Injection velocity of a ballistic two-dimensional transistor

I want the saturation current of a ballistic hole channel as a product of charge, density and one velocity, with that velocity written through the density at the top of the barrier.

Premises and conventions

The channel lies in the xy plane. Holes travel from source to drain along +x, and the width W along y is large enough for k_y to be treated as continuous. I write q > 0 for the elementary charge and count hole energy as positive when electron energy goes down. The current I is positive when holes flow from source to drain.

(a) One isotropic parabolic band carries the current. Its hole energy is

E = U(x) + ε, ε = ħ²k²/(2m), k² = k_x² + k_y²,

with k measured from the band extremum of each valley. The velocity is ħk/m. Each k holds g = g_s g_v states, where g_s counts spin states per valley and g_v counts valleys.

(b) U depends on x alone and has a single maximum U₀ at x = x₀, the top of the barrier.

(c) Motion is semiclassical and free of scattering. Tunnelling and quantum reflection are left out of the model.

(d) Source and drain are reflectionless reservoirs at temperature T with hole chemical potentials μ_S and μ_D = μ_S − qV, where V > 0 is the source potential minus the drain potential.

(e) Saturation means the limit qV/(k_B T) → ∞ at fixed n, where n is the hole density per area at x₀.

Which states are filled at the top of the barrier

Take a hole at x₀ with k_x > 0 and trace it back towards the source. Since U does not depend on y, k_y is conserved. Energy conservation then gives the kinetic energy of the x motion at any other x as

ħ²k_x²/(2m) + U₀ − U(x) > 0.

It never reaches zero, so the hole has not turned round and must have come from the source. The same argument shows that a hole with k_x < 0 at x₀ came from the drain.

By Liouville's theorem the occupation is constant along a collisionless trajectory. With η = (μ_S − U₀)/(k_B T), the states with k_x > 0 therefore have the occupation

f = 1/(1 + exp(ε/(k_B T) − η)).

For k_x < 0 I replace η by η − qV/(k_B T). That occupation is smaller than exp(η − qV/(k_B T) − ε/(k_B T)). At fixed n, η is bounded from above, because the source-fed holes alone cannot exceed n. The drain-fed density and current thus vanish in the saturation limit, and I am left with a half-plane of filled states.

Density

In polar coordinates the half-plane k_x > 0 is −π/2 < θ < π/2, so the angle contributes a factor π:

n = g/(4π²) · π ∫₀^∞ f k dk = g/(4π) ∫₀^∞ f k dk.

I substitute u = ε/(k_B T), for which k dk = (m k_B T/ħ²) du:

n = N₊ ∫₀^∞ du/(1 + exp(u − η)), N₊ = g m k_B T/(4πħ²).

The integrand is the derivative of −ln(1 + exp(η − u)), hence

n = N₊ ln(1 + exp(η)).

This can be inverted in closed form:

η = ln(exp(n/N₊) − 1).

N₊ is half the usual two-dimensional effective density of states, because half of the k plane is empty.

Current

The steady current is the same at every x, so I evaluate it at x₀. Each hole contributes qv_x = q(ħk/m) cos θ, and the integral of cos θ over the half-plane is 2:

I/W = q g/(4π²) · 2 · (ħ/m) ∫₀^∞ f k² dk.

Now k² dk = k · (m k_B T/ħ²) du with k = √(2m k_B T u)/ħ. This gives

I/W = q g √(2m) (k_B T)^(3/2)/(2π²ħ²) · ∫₀^∞ √u du/(1 + exp(u − η)).

I use the normalised Fermi integral

F(j, η) = (1/Γ(j+1)) ∫₀^∞ u^j du/(1 + exp(u − η)).

With this normalisation F(0, η) = ln(1 + exp(η)), and the integral in the current is Γ(3/2) F(1/2, η) = (√π/2) F(1/2, η).

Injection velocity

I define v_inj by I/W = q n v_inj. It is the mean x velocity of the holes at the top of the barrier. Dividing the current by qn cancels g and ħ in the prefactor:

[√(2m) (k_B T)^(3/2)/(2π²ħ²)] · (√π/2) · [4πħ²/(m k_B T)] = √(2k_B T/(πm)).

The result is

I/W = q n v_inj,
v_inj = √(2k_B T/(πm)) · F(1/2, η)/ln(1 + exp(η)).

The degeneracy g still acts through η when n is prescribed.

Non-degenerate limit

For η → −∞ I bound the occupation factor. Since 1 ≤ 1 + exp(η − u) ≤ 1 + exp(η) for u ≥ 0,

exp(η)/(1 + exp(η)) ≤ F(j, η) ≤ exp(η).

Both Fermi integrals approach exp(η), their ratio tends to 1, and

v_inj → v_T = √(2k_B T/(πm)).

Degenerate limit

For T → 0 at fixed n, the inversion formula gives k_B T η → k_B T n/N₊ = 4πħ²n/(gm). The occupation becomes a step that ends at a wavevector k_F with

ħ²k_F²/(2m) = 4πħ²n/(gm), so k_F = √(8πn/(g_s g_v)).

Counting states in the half-disc confirms this: n = g/(4π) · k_F²/2 = g k_F²/(8π).

For the velocity I return to the k integrals:

v_inj = (2ħ/(πm)) ∫ f k² dk / ∫ f k dk.

With the step inserted, the ratio of integrals is (k_F³/3)/(k_F²/2) = 2k_F/3. Writing v_F = ħk_F/m,

v_inj → v_D = (4/(3π)) v_F.

Both limits are lower bounds

This gives me a check on any evaluation at finite T.

First bound. Let s be the step that ends at k_F for the same n. Then ∫(f − s) k dk = 0. The product (k − k_F)(f − s) is nowhere negative: below k_F both factors are negative, and above k_F both are positive. Therefore

∫(f − s) k² dk = ∫(k − k_F)(f − s) k dk > 0,

and v_inj > v_D at every T > 0.

Second bound. I write 1/(1 + exp(u − η)) = exp(−u) r(u) with r(u) = 1/(exp(−u) + exp(−η)). Both r(u) and √u rise with u. Chebyshev's integral inequality with the normalised weight exp(−u) then says that the mean of √u · r exceeds the product of the two means. Those means are Γ(3/2) for √u and F(0, η) for r, while the mean of the product is Γ(3/2) F(1/2, η). Hence F(1/2, η) > F(0, η), and v_inj > v_T.

Numerical illustration: a monolayer hole channel at 77 K

Monolayer WSe₂ sets the kind of system. I treat a model hole channel with an assumed mass m = 0.4 mₑ, an assumed single spin state per valley (g_s = 1) and an assumed number of valleys g_v = 2. The numbers below belong to this model and are not measured properties of WSe₂. The density at the top of the barrier is prescribed as n = 2 × 10¹² cm⁻².

Thermal energy: k_B T = 6.64 meV.

Half-plane density of states: N₊ = 5.54 × 10¹¹ cm⁻².

Filling: n/N₊ = 3.61, so η = 3.58.

Fermi integral: F(1/2, η) = 5.62, and F(1/2, η)/ln(1 + exp(η)) = 1.56.

Thermal velocity: v_T = 4.31 × 10⁴ m/s.

Injection velocity: v_inj = 6.72 × 10⁴ m/s.

For the degenerate formula at the same density I get k_F = 0.501 nm⁻¹, v_F = 1.45 × 10⁵ m/s and v_D = 6.16 × 10⁴ m/s. The full result lies above both v_T and v_D, as the two bounds require.

The two lower bounds, v_inj > v_T and v_inj > v_D, hold at every density, and the plot shows all three velocities against n at T = 77 K, with m = 0.4 mₑ, g_s = 1 and g_v = 2 held fixed. The full result follows v_T at low density and approaches v_D from above at high density. The two limits cross at n = 9.8 × 10¹¹ cm⁻², where v_inj lies clearly above both.

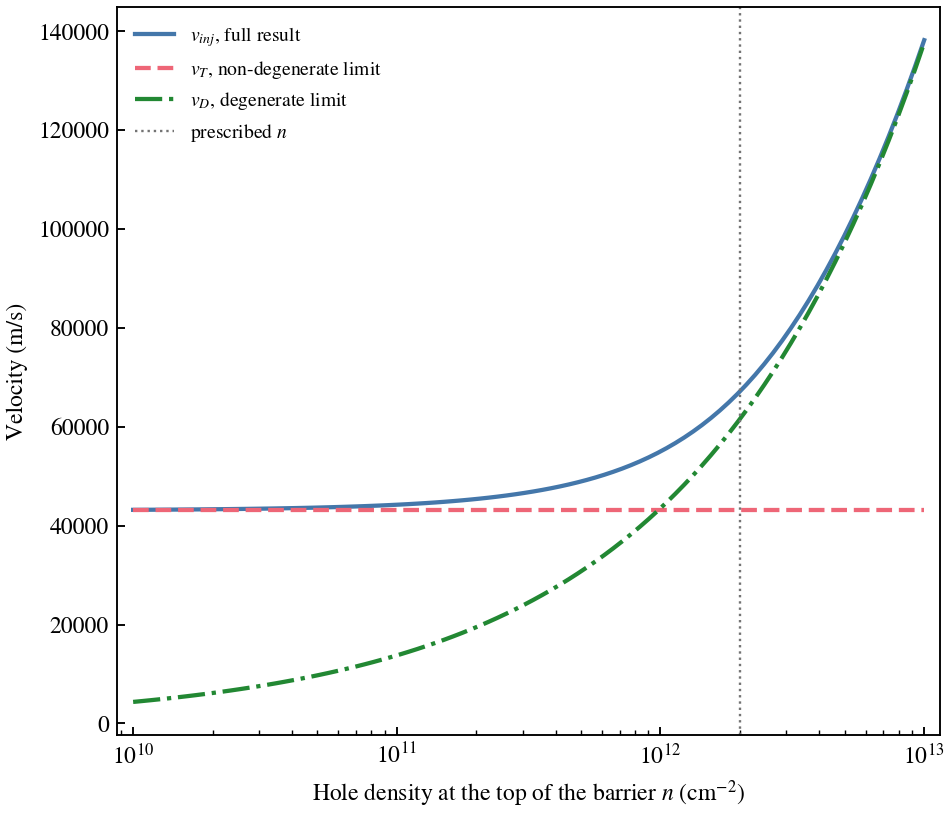

The saturation current per width is

I/W = q n v_inj = 215 A/m,

which is the same number in µA/µm.